# Finite-cycle selectivity with an etch delay

> **Result.** A target film loses the thickness $a$ in every cycle. A stop film loses nothing in cycles $1,\dots,n_d$ and the thickness $b$ in each later cycle. After $N>n_d$ whole cycles the ratio of removed thicknesses is
> $$S(N)=\frac{aN}{b\,(N-n_d)} .$$
> For $n_d\ge 1$ it falls with every further cycle, from $a(n_d+1)/b$ at $N=n_d+1$ towards the limit $a/b$.

The comments below are keyed to phrases of this result.

## On the premises

**"in every cycle".** One cycle is one modification step followed by one removal step, and thickness is read when the removal step has ended. Removed thickness counts as positive. Write $X_N$ for the total removed from the target after $N$ cycles and $Y_N$ for the total removed from the stop film, with $X_0=Y_0=0$. The selectivity here is cumulative:
$$S(N)=\frac{X_N}{Y_N},\qquad Y_N>0 .$$
The constants $a$ and $b$ are positive lengths per cycle, $N$ and $n_d$ are whole numbers, and $S$ has no unit.

**"target" and "stop film".** In the model used for the numbers, HfO₂ is the target and ZrO₂ is the stop film. They lie side by side, so both surfaces are exposed from cycle 1. The delay is set to $n_d=$ 10 cycles. The losses per cycle are assumed: $a=$ 0.1 nm for the target and $b=$ 0.02 nm for the stop film. All numbers that follow belong to this model.

**"nothing in cycles $1,\dots,n_d$".** The first cycle that costs stop film is number $n_d+1$, here number 11. If a record names the first lossy cycle $m_1$, the delay to insert is $n_d=m_1-1$. Inserting $m_1$ itself would make the denominator zero at the very cycle in which the stop film has lost $b$.

## First derivation: count the cycles

**"the ratio of removed thicknesses".** Add the losses film by film. The target contributes $a$ in each of $N$ cycles:
$$X_N=\sum_{n=1}^{N}a=aN .$$
Let $y_n$ be the stop-film loss in cycle $n$, so that $y_n=0$ for $n\le n_d$ and $y_n=b$ for $n>n_d$. For $N>n_d$ the sum splits at the delay:
$$Y_N=\sum_{n=1}^{n_d}0+\sum_{n=n_d+1}^{N}b=b\,(N-n_d).$$
The second sum has $N-n_d$ terms, because the whole numbers from $n_d+1$ to $N$ are those from 1 to $N$ with the first $n_d$ removed. Since $Y_N>0$, division is allowed and gives
$$S(N)=\frac{X_N}{Y_N}=\frac{aN}{b\,(N-n_d)} .$$

**"falls with every further cycle".** Subtract neighbouring values:
$$S(N+1)-S(N)=\frac ab\;\frac{(N+1)(N-n_d)-N(N+1-n_d)}{(N-n_d)(N+1-n_d)} .$$
In the numerator the terms $N^2$, $N$ and $Nn_d$ cancel, and $-n_d$ remains. Hence
$$S(N+1)-S(N)=-\frac{a}{b}\,\frac{n_d}{(N-n_d)(N+1-n_d)} .$$
Both factors below the line are positive for $N>n_d$, so the step is downward whenever $n_d\ge1$.

**"towards the limit $a/b$".** Divide numerator and denominator by $N$:
$$S(N)=\frac ab\,\frac{1}{1-n_d/N}.$$
As $N$ grows without bound, $n_d/N\to0$ and $S\to a/b$. At every finite $N>n_d$ the second factor exceeds 1 if $n_d\ge1$, so the limit is approached from above and not reached.

## Second derivation: find what a cycle leaves unchanged

**Why turn the ratio over.** During the delay $Y_N=0$, so $X_N/Y_N$ has no value. The reciprocal
$$q_N=\frac{Y_N}{X_N}$$
does have one: it is zero. This supplies a starting value for an update rule, and the stop-film loss need not be summed. Take $n_d\ge1$, so that $X_{n_d}>0$.

**The update rule.** Let the target lose $a_{N+1}>0$ in cycle $N+1$; this loss may vary from cycle to cycle for the moment. After the delay let the stop film lose a fixed fraction of it, $r\,a_{N+1}$. For $N\ge n_d$,
$$q_{N+1}=\frac{X_Nq_N+r\,a_{N+1}}{X_N+a_{N+1}} .$$
The new $q$ is a weighted mean of the old $q$ and $r$, with weights $X_N$ and $a_{N+1}$.

**The conserved quantity.** Subtract both sides from $r$:
$$r-q_{N+1}=\frac{rX_N+r\,a_{N+1}-X_Nq_N-r\,a_{N+1}}{X_N+a_{N+1}}=\frac{X_N\,(r-q_N)}{X_{N+1}} .$$
Multiplication by $X_{N+1}$ gives
$$X_{N+1}(r-q_{N+1})=X_N(r-q_N).$$
The product $J=X_N(r-q_N)$ therefore keeps its value in every cycle after the delay. Because $J=rX_N-Y_N$, it is the stop-film loss that the delay has saved.

**Insert the starting value.** At $N=n_d$ the stop film is untouched, so $q_{n_d}=0$ and $J=rX_{n_d}$. Equating this to $X_N(r-q_N)$ and solving for $q_N$ gives
$$q_N=r\left(1-\frac{X_{n_d}}{X_N}\right),\qquad S(N)=\frac1r\,\frac{X_N}{X_N-X_{n_d}} .$$

**Return to constant losses.** Set $a_n=a$ for every cycle. Then $r=b/a$, and each cycle raises $X$ by the same amount, so $X_{n_d}/X_N=n_d/N$. Therefore
$$S(N)=\frac ab\,\frac{N}{N-n_d},$$
which is the stated result. The saved loss is $J=bn_d$, here 0.200 nm. It stays constant while $X_N$ grows, and this is why the benefit of the delay fades from the ratio without fading from the film.

## What each route assumes

**Shared premises.** Losses add from cycle to cycle, both films are exposed from cycle 1, the target has not run out, and the stop film is untouched through cycle $n_d$.

**The counting route.** It takes $a$ constant in all $N$ cycles and $b$ constant in all cycles after the delay. It needs no link between the two films, since each sum is formed separately. If the losses vary, the two sums remain valid term by term, but their closed forms $aN$ and $b(N-n_d)$ no longer follow.

**The conserved-quantity route.** It takes the ratio $r$ of the two losses to be constant after the delay. The separate losses may drift, provided that they drift together. Constant $a$ enters at the last step, where $X_{n_d}/X_N$ becomes $n_d/N$. The division by $X_{n_d}$ also requires $n_d\ge1$. For $n_d=0$ the ratio is $a/b$ from the first cycle, directly from the definition.

**A case that separates them.** Let the target loss rise linearly, $a_n=a\,[1+g(n-1)]$, with an assumed $g=$ 0.02, and let the stop film lose $r\,a_n$ after the delay with $r=b/a$. Then
$$X_N=a\left[N+\frac{g\,N(N-1)}{2}\right].$$
At $N=$ 30 the second route gives $S=$ 6.96, while the constant-loss formula gives 7.50. The drift lowers the ratio because the early, protected cycles now contribute a smaller share of the target removal.

## On the range of the formula

**"After $N>n_d$ whole cycles".** For $1\le N\le n_d$ the stop-film loss is zero and the ratio is undefined. The informative statement there is the pair $X_N=aN$, $Y_N=0$. If $N$ is replaced by a real variable $x$, the expression $ax/[b(x-n_d)]$ grows without bound as $x$ approaches $n_d\ge1$ from above. Whole cycles skip that approach: their largest finite value is $a(n_d+1)/b$, here 55.

**Values for the model pair.** The target is taken to be thicker than $aN$ in each row.

| $N$ | $X_N$ (nm) | $Y_N$ (nm) | $S(N)$ |
|---:|---:|---:|---:|
| 11 | 1.10 | 0.02 | 55 |
| 20 | 2 | 0.200 | 10 |
| 30 | 3 | 0.400 | 7.50 |
| 60 | 6 | 1 | 6 |

The steady ratio is $a/b=$ 5.

**"the limit $a/b$" is also a per-cycle ratio.** From cycle $n_d+1$ onward each single cycle removes $a$ from one film and $b$ from the other. The per-cycle ratio thus equals $a/b$ at once, while the cumulative ratio still carries the delay. Their relative difference is
$$\frac{S(N)-a/b}{a/b}=\frac{n_d}{N-n_d}.$$
It has fallen to a fraction $f$ when $N=n_d(1+1/f)$. For $f=$ 0.1 this takes 110 cycles. The number depends on $n_d$ and $f$, and neither $a$ nor $b$ enters.

## On using the result

**A finite target film.** Let the target clear after $N_c>n_d$ cycles, so its thickness is $h=aN_c$. With $N_c=$ 30, $h=$ 3 nm. During $M$ further cycles the target removal stays at $h$ and the stop film keeps losing $b$ per cycle:
$$S=\frac{aN_c}{b\,(N_c+M-n_d)} .$$
This equals $a/b$ when $N_c=N_c+M-n_d$, that is, when $M=n_d$. An overetch as long as the delay consumes the whole advantage in the ratio, and a longer one takes $S$ below $a/b$. For $M=2n_d$ the model gives $S=$ 3.75.

**"side by side" matters.** Suppose instead that the stop film lies under the target, is first exposed in cycle $N_c+1$, and has a delay that counts exposed cycles. Then $Y=0$ for $M\le n_d$ and $Y=b(M-n_d)$ for $M>n_d$. With the same $M=2n_d$ the ratio is $aN_c/(bn_d)=$ 15. The same constants give a different ratio because the stop film's clock starts later.

**A loss budget.** If the stop film may lose at most $L$, the condition $b(N-n_d)\le L$ gives
$$N_{\max}=n_d+\left\lfloor\frac Lb\right\rfloor .$$
For $L=$ 0.25 nm, $N_{\max}=$ 22, and the target can lose 2.20 nm. Without the delay, $N_{\max}$ would be smaller by $n_d$ and the removable target thickness smaller by $an_d=$ 1 nm. This gain is the same for every budget.

**One ratio does not fix the delay.** At $N=$ 20 the model has $S=$ 10. A pair with no delay and a steady ratio of 10 gives the same reading. At $N=$ 60 the two differ: the delayed pair has 6, and the other still has 10. Two readings beyond the delay suffice, because
$$\frac{N}{S(N)}=\frac ba\,(N-n_d)$$
is a straight line in $N$. Its slope is $b/a$ and its zero is $n_d$. The table rows at $N=$ 20 and $N=$ 30 return a slope of 0.200 and a zero at 10 cycles.

**A gradual onset can imitate a sharp delay.** Let the stop-film loss rise as $y_n=bn/m$ up to cycle $m$ and stay at $b$ afterwards. Relative to a loss of $b$ from the start, the saving is
$$\sum_{n=1}^{m}b\left(1-\frac nm\right)=b\left(m-\frac{m+1}{2}\right)=b\,\frac{m-1}{2}.$$
For $N\ge m$ the earlier formula therefore holds with $n_d$ replaced by $(m-1)/2$. A ramp with $m=$ 21 has the effective delay 10 and agrees with the sharp model for all $N\ge m$.

Before the ramp ends, $Y_N=bN(N+1)/(2m)$ and
$$S(N)=\frac{2am}{b\,(N+1)} .$$
At $N=$ 11 this is 17.5, against 55 for the sharp delay. Readings beyond cycle $m$ determine the saved loss; readings before cycle $m-1$ tell the two onsets apart.

The sharp delay starts far above the gradual onset, but the two curves meet at cycle 20 and then fall together towards the steady ratio $a/b$. Plotted is the cumulative selectivity $S$ against $N$ for $n_d=$ 10 and $m=$ 21, with $a=$ 0.1 nm and $b=$ 0.02 nm held fixed. The curves are drawn continuously, though only whole $N$ correspond to readings.

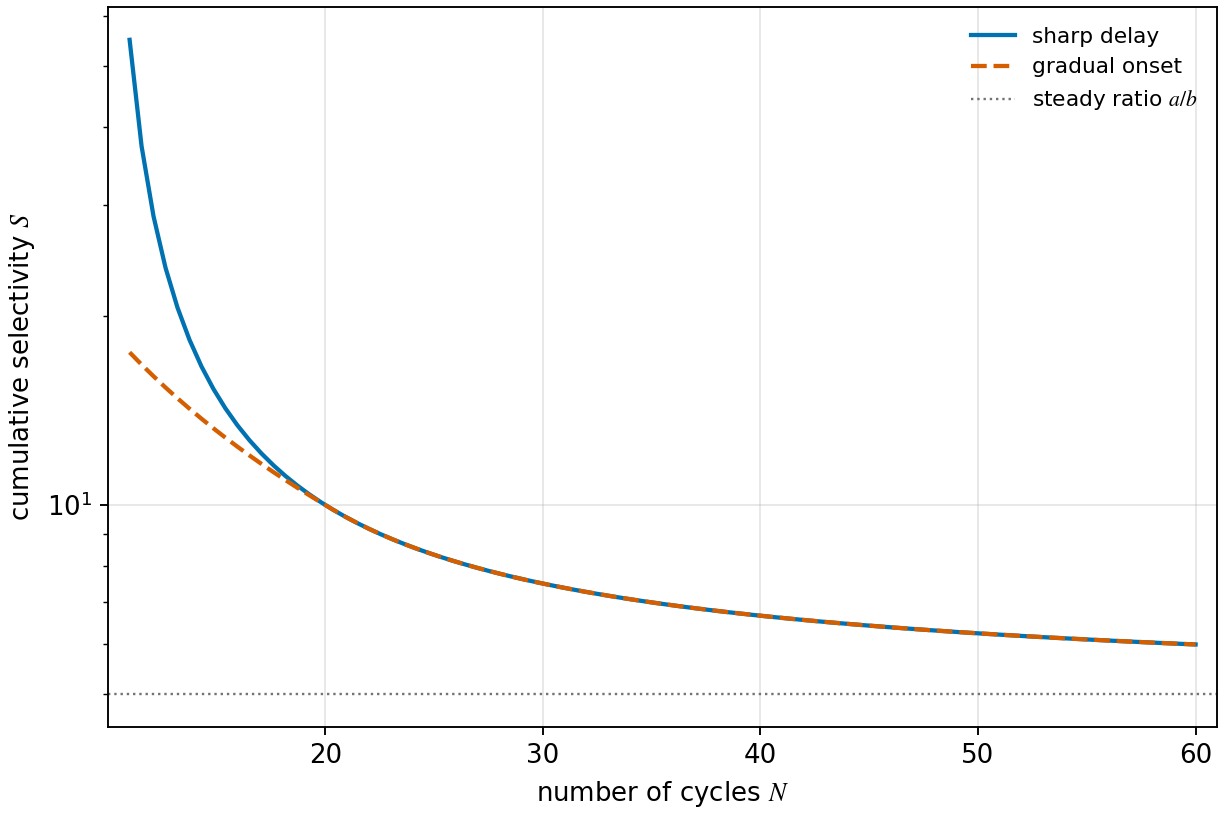

